DECOMPOSITION OF PEROXIDE IN AN ALKALINE CLEANING BATH: PROBLEMS AND SOLUTIONS

Premises and conventions for all problems

The bath is a uniform solution of constant volume and temperature, with no supply of peroxide. Peroxide is lost through one reaction alone:

H₂O₂ + HO₂⁻ → H₂O + O₂ + OH⁻   (D)

Its rate is r = k[H₂O₂][HO₂⁻], counted as reaction events in moles per volume and time. Proton transfer between H₂O₂ and HO₂⁻ is fast enough to keep the two species in equilibrium. A buffer that does not react with peroxide holds the pH constant.

Total peroxide is C = [H₂O₂] + [HO₂⁻], with C = C₀ > 0 at t = 0. The pH is −log₁₀ a, where a is the activity of H⁺. The acid constant is defined with a concentration ratio, Ka = a[HO₂⁻]/[H₂O₂], and pKa = −log₁₀ Ka. Baths of different pH are compared at equal k and equal pKa.

PROBLEM 1. Speciation

Find the fraction q = [HO₂⁻]/C as a function of pH.

Solution

The definition of Ka gives [H₂O₂] = (a/Ka)[HO₂⁻]. Inserted into the total, this yields

C = [HO₂⁻](1 + a/Ka).

Since a/Ka = 10^(pKa − pH),

q = 1/(1 + 10^(pKa − pH)),   [HO₂⁻] = qC,   [H₂O₂] = (1 − q)C.

At pH = pKa the two species are present in equal amounts, q = 1/2.

PROBLEM 2. Rate law for total peroxide

(a) Derive dC/dt.
(b) Find the rate at which the buffer must take up OH⁻.

Solution

(a) Proton transfer turns one peroxide species into the other and leaves C unchanged. Each event of (D) removes one H₂O₂ and one HO₂⁻, hence two units of total peroxide. Therefore

dC/dt = −2r = −2k q(1 − q) C².

The factor 2 belongs to the convention that k counts events.

(b) At constant pH, q is constant, so

d[HO₂⁻]/dt = q dC/dt = −2qr.

Reaction (D) by itself changes [HO₂⁻] at the rate −r. Proton transfer must supply the difference, at the net rate

w = −2qr + r = (1 − 2q)r.

In terms of OH⁻, this transfer is H₂O₂ + OH⁻ → HO₂⁻ + H₂O, which consumes OH⁻ at the rate w. Reaction (D) releases OH⁻ at the rate r. The surplus is

r − w = 2qr = −q dC/dt.

The buffer has to take up this surplus. It equals the rate at which HO₂⁻ disappears, as charge balance requires.

PROBLEM 3. The pH of fastest loss at given C

Let v = −dC/dt and f = q(1 − q).

(a) Show that v, at given C, has its maximum at pH = pKa.
(b) Find the pH values at which v is half its maximum.

Solution

(a) Completing the square gives

f = 1/4 − (q − 1/2)².

The largest value is f = 1/4, reached at q = 1/2. Because q rises strictly with pH, this happens at one pH, namely pH = pKa. The maximum rate is

v_max = 2k(1/4)C² = kC²/2.

(b) Put x = (pH − pKa) ln 10. Then q = 1/(1 + e^(−x)) and 1 − q = 1/(1 + e^x), so

f = 1/(2 + e^x + e^(−x)) = 1/[4 cosh²(x/2)].

Half the maximum requires cosh²(x/2) = 2, hence x = ±2 ln(1 + √2). In pH units,

pH = pKa ± 2 log₁₀(1 + √2) = pKa ± 0.766.

The curve is symmetric about pKa because cosh is even.

PROBLEM 4. Total peroxide as a function of time

(a) Integrate the rate law.
(b) Find the half-life.
(c) Which pH leaves the least peroxide at a given time t > 0, for equal C₀?

Solution

(a) Separation of variables gives −dC/C² = 2kf dt. Integration from 0 to t gives

1/C − 1/C₀ = 2kft,

and therefore

C(t) = C₀/[1 + 2k q(1 − q) C₀ t].

(b) Setting C = C₀/2 gives 2kfC₀t = 1, so

t½ = 1/(2kfC₀).

(c) At fixed t > 0, C(t) falls as f rises. The least peroxide remains where f is largest, at pH = pKa.

PROBLEM 5. Comparing baths of equal age

Several baths start with the same C₀ but have different pH. At which pH is the momentary loss rate v largest at time t?

Solution

The baths no longer share the same C, so the result of Problem 3 cannot be applied directly. Insert C(t) into v and put A = 2kC₀t:

v = 2kC₀² f/(1 + Af)².

The derivative with respect to f is

dv/df = 2kC₀² (1 − Af)/(1 + Af)³.

Since f ≤ 1/4, there are two cases.

Case A ≤ 4, that is t ≤ 2/(kC₀). For every f below 1/4 the derivative is positive. The rate is largest at f = 1/4, so the maximum lies at pH = pKa.

Case A > 4, that is t > 2/(kC₀). The rate is largest at f = 1/A, which is less than 1/4. With the form of f from Problem 3, cosh(x/2) = √A/2, and the maximum splits into two:

pH = pKa ± (2/ln 10) arcosh(√A/2).

At these two pH values Af = 1, so C = C₀/2 and v = C₀/(4t). At pH = pKa there is now a local minimum of v, because f has its maximum there and v falls with f for f > 1/A.

The time of splitting, 2/(kC₀), is the half-life of the bath at pH = pKa. From then on, that bath has lost so much peroxide that its larger f no longer gives it the largest rate.

PROBLEM 6. Alkaline peroxide at pH 11.6

A model cleaning bath has pH 11.6 and C₀ = 1000 mol/m³. The assumed parameters are pKa = 11.7 and k = 10⁻⁷ m³/(mol s).

(a) Find q and the initial loss rate, and compare the rate with its maximum over pH.
(b) Find the half-life and the total peroxide after 7200 s.
(c) Find the oxygen formed and the OH⁻ taken up by the buffer in that time.
(d) Baths with the same C₀ and different pH are compared at 7200 s and at 86400 s. Where is the momentary loss rate largest?

Solution

(a) Problem 1 gives

q = 1/(1 + 10^(11.7 − 11.6)) = 0.443,
f = q(1 − q) = 0.247.

The initial loss rate is

v₀ = 2kfC₀² = 0.0493 mol/(m³ s).

Relative to the maximum at pH = pKa it is 4f = 0.987. The bath therefore lies close to the top of the curve, on its acid side.

(b) The half-life is

t½ = 1/(2kfC₀) = 2.03 × 10⁴ s.

After 7200 s,

C = C₀/(1 + 2kfC₀t) = 738 mol/m³,

which is a fraction 0.738 of the initial peroxide.

(c) Each event of (D) removes two units of peroxide and forms one O₂. The oxygen formed, per volume of solution and whether dissolved or escaped, is

(C₀ − C)/2 = 131 mol/m³.

Integrating the surplus −q dC/dt from Problem 2 gives the OH⁻ taken up by the buffer:

q(C₀ − C) = 116 mol/m³.

(d) The maximum splits at

2/(kC₀) = 20000 s.

The time 7200 s is earlier, so the loss rate is largest at pH = pKa = 11.7.

The time 86400 s is later. Here A = 2kC₀t = 17.3, and the two maxima lie at

pH = 10.52 and pH = 12.88.

The loss rate at either maximum is C₀/(4t) = 0.00289 mol/(m³ s). The bath at pH 11.6 now loses 0.00178 mol/(m³ s), which is less, although it started near the largest rate.

The plot below shows the momentary loss rate against pH at four times, each curve divided by its own maximum, for C₀ = 1000 mol/m³ and the assumed pKa and k. The single maximum at pH = pKa broadens with time and is flat at the splitting time, 20000 s. At 86400 s there are two maxima with a minimum between them at pKa.

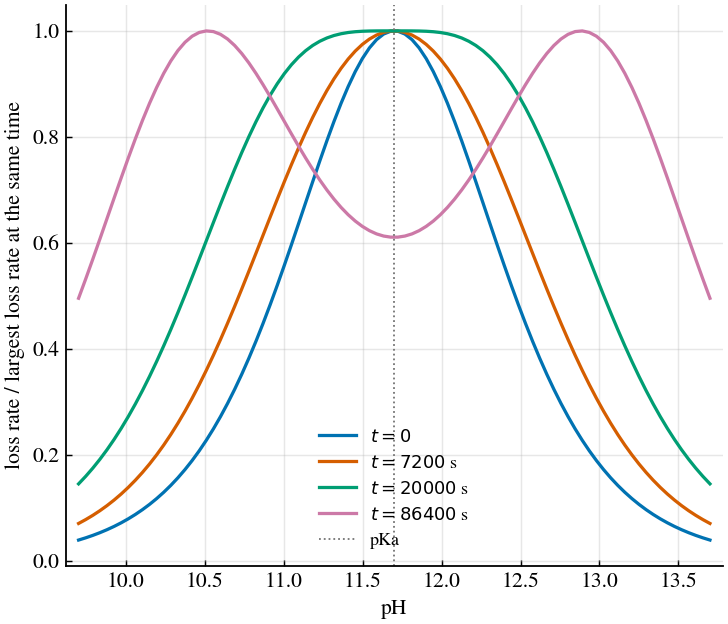

The numbers in this problem are those of the model with the assumed pKa and k. For the stated premises, the general result is

C(t) = C₀/[1 + 2k q(1 − q) C₀ t],   q = 1/(1 + 10^(pKa − pH)),

with the fastest loss at given C, and the least peroxide left at given t > 0 and C₀, both at pH = pKa.